Appendix. The mismatch limit on speed, accuracy and power: a wrong derivation and its repair

Threshold mismatch falls as the gate area of a transistor grows, gate capacitance rises with the same area, and charging that capacitance quickly takes current. For a differential pair that drives an identical pair, these three relations fix the combination speed × accuracy²/power. The derivation of that combination in Section 2 is wrong, and so is its answer: it puts a capacitance per unit area where the total capacitance of a gate belongs. Section 1 gives the premises, which are shared by the wrong derivation and the mended one of Section 5.

1. Model and conventions

The input stage of a low-power sensor interface is modelled as a pair of n-channel transistors, each of width W and length L, with their sources joined to an ideal tail current source I. Each drain is fed from the supply VDD by an ideal current source I/2, so the power drawn is

P = I VDD.  (1)

Here I is the current of the whole pair. Each drain is loaded by one gate of a second, identical pair at the same operating point, and the capacitance of that one gate is called C. The power and offset of the second pair are not counted. Junction, overlap and wiring capacitances and the output conductances are set to zero, and the transistors respond quasi-statically.

Both transistors are in weak inversion and in saturation. With voltages referred to the substrate, transistor j = 1, 2 carries the current

Ij = I₀ (W/L) exp[(VGj − VTj − n VS)/(n UT)],  (2)

where VGj is its gate voltage, VTj its threshold voltage, VS the common source voltage, I₀ a constant and UT = kB T/q the thermal voltage. The slope factor n is taken as constant. In terms of Cox and Cdep, the capacitances per unit area of the gate oxide and of the depletion layer, n and a convenient abbreviation κ are

n = 1 + Cdep/Cox,  κ = Cdep/(Cox + Cdep) = (n − 1)/n.  (3)

Let v = VG1 − VG2 be the differential input and ΔVT = VT1 − VT2 the threshold difference. Equation (2) gives I₁/I₂ = exp[(v − ΔVT)/(n UT)], and with I₁ + I₂ = I it follows that

I₁ − I₂ = I tanh[(v − ΔVT)/(2 n UT)].  (4)

The currents balance at v = ΔVT, so the input offset equals the threshold difference. The slope of (4) at balance is

gm = I/(2 n UT),  (5)

which is also the transconductance of either transistor at its current I/2.

Speed. Let vout be the voltage of drain 2 minus that of drain 1. Charge conservation at the two drains gives C dvout/dt = I₁ − I₂, and for |v − ΔVT| ≪ 2 n UT the right side is gm (v − ΔVT). A small sinusoid of frequency ν is therefore amplified in magnitude by gm/(2π ν C). The speed f is defined as the frequency at which this gain is one:

f = gm/(2π C).  (6)

Accuracy. The thresholds are the sole source of mismatch in the model. Their difference is a Gaussian variable of zero mean, independent from pair to pair, whose variance obeys Pelgrom's area law,

σ² = AVT²/(W L).  (7)

The coefficient AVT refers to the difference between two transistors and has the dimension of voltage × length. For a differential input signal of root-mean-square value Vrms, the accuracy A and the figure of merit M are defined as

A = Vrms/(3σ),  M = f A²/P.  (8)

Thus A measures the signal against the offset; noise and distortion are not part of its definition.

The interface is to reach f = 100 kHz and A = 25 with Vrms = 10 mV, at VDD = 1.2 V and T = 300 K. The transistor is a model device with the assumed parameters Cox = 8 fF/µm², AVT = 4 mV·µm and n = 1.25, and all numerical results below belong to this model. These values give UT = 25.9 mV, κ = 0.200 and gm/I = 15.5 V⁻¹.

2. The attempt (wrong)

The lines of the attempt are numbered (W1) to (W5), and a dagger marks each quantity that the error affects.

The accuracy follows from (7) and (8):

A² = Vrms² W L/(9 AVT²).  (W1)

A gate in weak inversion sees the oxide and the depletion layer in series, so the load is taken to be

C† = Cox Cdep/(Cox + Cdep) = κ Cox.  (W2)

Inserted in (6), this load gives the speed

f† = gm/(2π κ Cox).  (W3)

Multiplying (W3) by (W1) and dividing by (1) gives the wrong answer,

M† = (gm/I) Vrms² W L/(18π κ VDD Cox AVT²).  (W4)

To size the stage, the attempt solves (W3) for the transconductance that reaches the specified f, converts it to a current with (5), and uses n κ = n − 1:

P† = 4π (n − 1) UT VDD Cox f.  (W5)

In numbers, the accuracy requires σ = 133 µV, and (W1) gives a gate area of 900 µm². The product κ Cox is 0.200 × 8 = 1.60, which the attempt carries forward as a load of 1.60 fF. The transconductance then comes out as 1.01 nA/V, the tail current as 65.0 pA and the power as P† = 78.0 pW, for a figure of merit M† = 8.02 × 10¹⁷ J⁻¹.

The attempt concludes, wrongly, that mismatch sets no limit: since M† is proportional to W L, any figure of merit could be reached by making the gates large enough.

3. The symptom

Accuracy has come free of charge. Neither A nor AVT appears in (W5), so the same power would serve for any offset specification, and (W4) grows without bound with the area. Two checks show that this cannot be right, and neither needs a formula for C.

The first check is replication. Take m copies of the stage, each with its own current sources and its own load gates, and join their corresponding nodes. Nominally identical copies driven by the same input have the same voltages at corresponding nodes. No current flows in the joining wires, and the speed of the assembly is that of one copy. The power is m P. To first order in the threshold deviations, the differential currents of the copies add up to m gm times the difference between v and the mean of the m offsets, so this mean is the offset of the assembly. The mean of m independent variables of variance σ² has variance σ²/m, and A² therefore rises by the factor m. Altogether,

M(m copies) = f (m A²)/(m P) = M(one copy).  (9)

In the model, m transistors of width W in parallel are one transistor of width m W: the currents (2) add, and the variance (7) is divided by m. The assembly is thus a single pair of width m W and tail current m I, with unchanged gm/I, driving gates of width m W. To this pair (W4) assigns m times the figure of merit of one copy, in contradiction with (9). At fixed gm/I and fixed length, a correct expression for M cannot depend on W.

The second check is dimensional. Since A is a pure number, M is a frequency divided by a power and has the unit J⁻¹. On the right of (W4), gm/I has the unit V⁻¹ and Vrms²/VDD the unit V, so their product is a pure number. The product Cox AVT² has the unit (F/m²) × V² m² = J. The remaining factor W L leaves (W4) with the unit m²/J, which is too large by one power of area.

A formula with unbalanced dimensions gives answers that change with the system of units. The same oxide capacitance, written in SI units, is 0.00800 F/m². Repeating the arithmetic of Section 2 with this number yields a load of 1.60 mF and a power of 78.0 W in place of 78.0 pW. The circuit is the same in both calculations, so the method that produced them is at fault.

4. The faulty line

Both checks point to one missing factor of area, and following the units down the attempt locates it. Line (W1) is sound: AVT²/(W L) is a squared voltage, and both sides are pure numbers. Line (W2) is the first to fail. Its left side is the load of equation (6), a charge per voltage measured in farads. Its right side is built from Cox and Cdep and is measured in farads per square metre. Lines (W3) to (W5) follow from it by correct algebra and inherit the defect.

The series combination in (W2) is itself right, as a statement about a unit area of the gate. The slip is to identify this capacitance per area with the capacitance of the whole gate. As a result the attempt lets the area reduce the mismatch in (W1) without letting it increase the load in (W2). This is why it fails the replication check: it credits m copies with m times the transconductance while charging them for a single load.

Dropping the "per µm²" from the numerical value amounts to multiplying by the area S₀ = 1 µm². The numbers of Section 2 were therefore computed with

C† = κ Cox S₀,  (10)

the capacitance of a gate of one square micrometre, while the mismatch was computed for a gate of 900 µm². In the SI version the hidden area was one square metre. From here on, daggered quantities are understood with the area S₀ of (10) restored, so that they have proper units and can be compared with the correct ones. A numerical trial on a gate of that area would not reveal the slip, because there W L = S₀ and the wrong load coincides with the right one.

5. The mended derivation

The load follows from the charge on the gate. Let the gate voltage change by δVG and the surface potential by δψ. The gate charge per unit area changes by the oxide capacitance per area times the change of the voltage across the oxide:

δQ = Cox (δVG − δψ).  (11)

As the premise of weak inversion, the mobile charge of the channel is omitted from the charge balance, and the model has no interface traps. The gate charge is then balanced by the depletion charge, δQ = Cdep δψ. Equating the two expressions gives δψ = δVG/n, which is the origin of the slope factor in (2), and

δQ = Cox (1 − 1/n) δVG = κ Cox δVG.  (12)

The drain that drives this gate must supply the charge on its whole area. With δQ uniform over the gate, that charge is W L δQ, and the line that replaces (W2) is

C = κ Cox W L.  (13)

The speed (6) becomes

f = gm/(2π κ Cox W L).  (14)

Now the area appears twice, in the denominator of the speed (14) and in the numerator of the squared accuracy (W1). Their product is

f A² = [gm/(2π κ Cox W L)] × [Vrms² W L/(9 AVT²)] = gm Vrms²/(18π κ Cox AVT²),

and division by P = I VDD gives the result

f A²/P = (gm/I) Vrms²/(18π κ VDD Cox AVT²).  (15)

The coefficient 18π is the 2π of the frequency times the 3² of the three-sigma convention. The right side has the unit J⁻¹ and contains neither W nor L, so it passes both checks of Section 3. The cancellation can be stated in a single product,

C σ² = κ Cox AVT²,  (16)

an energy that is the same for every gate area. For the model device it is 2.56 × 10⁻²⁰ J. A smaller offset variance is paid for with a proportionally larger load.

The step from (13) to (15) uses no property of the load other than its proportionality to W L. For a gate that presents its whole oxide capacitance, C = Cox W L, one sets κ = 1 and obtains f A²/P = (gm/I) Vrms²/(18π VDD Cox AVT²). For the weak-inversion pair, κ = (n − 1)/n and gm/I = 1/(2 n UT), where the 2 arises because I is the tail current. Then

f A²/P = Vrms²/[36π (n − 1) UT VDD Cox AVT²],  (17)

and the power needed for a given speed and accuracy is

P = 36π (n − 1) UT VDD Cox AVT² f A²/Vrms².  (18)

The area decides how a given power is divided between speed and accuracy. At fixed current, enlarging the gates by a factor s raises A by √s and lowers f by s. Doubling the accuracy at fixed speed takes four times the area, four times the load and four times the power.

Equation (17) is also an upper limit for stages that carry additional burdens. If each drain has an extra capacitance Cx ≥ 0 and the supply delivers an extra bias current Ix ≥ 0 that does not pass through the pair, then f is multiplied by C/(C + Cx), P is multiplied by (I + Ix)/I, and A is unchanged. The figure of merit is multiplied by

[C/(C + Cx)] × [I/(I + Ix)] ≤ 1.  (19)

Equation (18) is accordingly the least power for such a stage under the premises used: saturated transistors in weak inversion, small signals, quasi-static response, an identical pair as load, and an uncorrected offset that obeys (7).

6. Size of the error in the sensor interface

The gate area found in Section 2 stands, because it came from the sound line (W1). With W L = 900 µm², equation (13) gives C = 1.44 pF. Reaching 100 kHz takes gm = 905 nA/V, hence a tail current I = 58.5 nA and a power P = 70.2 nW. The figure of merit is M = 8.91 × 10¹⁴ J⁻¹.

This operating point can be checked against the premises. By convention, weak inversion means that the current of one transistor is small compared with the specific current Ispec = 2 n μ Cox UT² W/L, where μ is the channel mobility. From (5) and (14),

(I/2)/Ispec = π κ f L²/(μ UT),  (20)

which does not depend on W. For an assumed length L = 3 µm, which makes W = 300 µm, and an assumed mobility μ = 300 cm²/(V s), the ratio is 7.29 × 10⁻⁴, far below one. As for the small-signal premise, a sinusoidal input of the specified size has a peak value Vrms √2, at which the argument of the hyperbolic tangent in (4) is 0.219. The differential current there lies 1.6 % below its linear approximation.

Dividing (13) by (10) gives the size of the error. At the same specified speed and accuracy, the transconductance, current and power are all proportional to the load, so

P/P† = M†/M = W L/S₀ = 9 A² AVT²/(Vrms² S₀).  (21)

For the interface this factor is 900. The attempt budgets 78.0 pW for a stage that needs 70.2 nW. The factor contains neither Cox nor κ nor the speed: it is the gate area counted in the unit that was dropped, and it grows as the square of the required accuracy. The table shows this at f = 100 kHz and Vrms = 10 mV. With L held fixed, the ratio (20) is the same in every row.

A | W L (µm²) | wrong power P† (nW) | correct power P (nW) | P/P†
5 | 36 | 0.0780 | 2.81 | 36
10 | 144 | 0.0780 | 11.2 | 144
25 | 900 | 0.0780 | 70.2 | 900
50 | 3600 | 0.0780 | 281 | 3600

The factor (21) equals one at the accuracy A₀ = Vrms √S₀/(3 AVT) = 0.833. Since A₀ is below one, the attempt underestimates the power of every design in this setting whose signal exceeds the three-sigma offset.

The factor (21) is the gap between the correct power (18) and the wrong power (W5), plotted here against the accuracy on logarithmic axes for the model device at f = 100 kHz and Vrms = 10 mV. The wrong budget stays at 0.0780 nW because its load is always that of the area S₀, while the correct power rises as A² with the gate area. The lines cross at A₀ and are a factor of 900 apart at the specified A = 25.

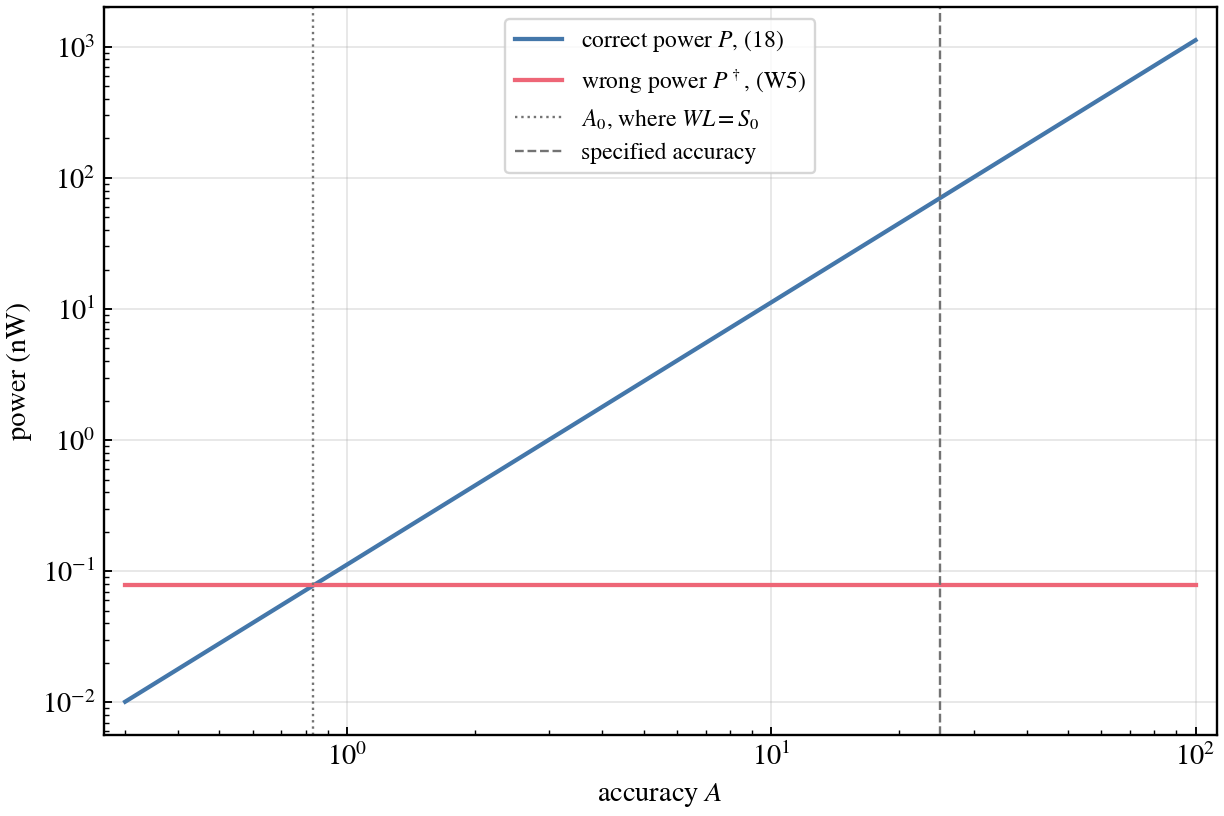

A stage built to the wrong budget has to give up either speed or accuracy. If it keeps the area of 900 µm² and runs on 65.0 pA, it meets the offset specification, but by (14) its unity-gain frequency is 111 Hz. At the intended 100 kHz its gain is 59.1 dB below unity. If instead the gates are shrunk until this current reaches the intended speed, their area becomes S₀, the offset has a standard deviation of 4 mV, and the accuracy drops to A₀. The specification allows an offset of magnitude up to Vrms/A = 0.400 mV, and the fraction of Gaussian offsets inside that window is erf[Vrms/(A σ √2)], with A the specified accuracy and σ the actual standard deviation. This fraction is 99.7 % for the correctly sized pair and 7.97 % for the shrunken one.

The two capacitances can also be confused in the opposite direction, by inserting the total gate capacitance C in the correct result (15) where κ Cox belongs. The area, which has already cancelled, then enters a second time, and the figure of merit comes out too small by the factor W L/S₀. For the interface this gives a power of 63.2 µW, which is 900 times the 70.2 nW that equation (18) requires.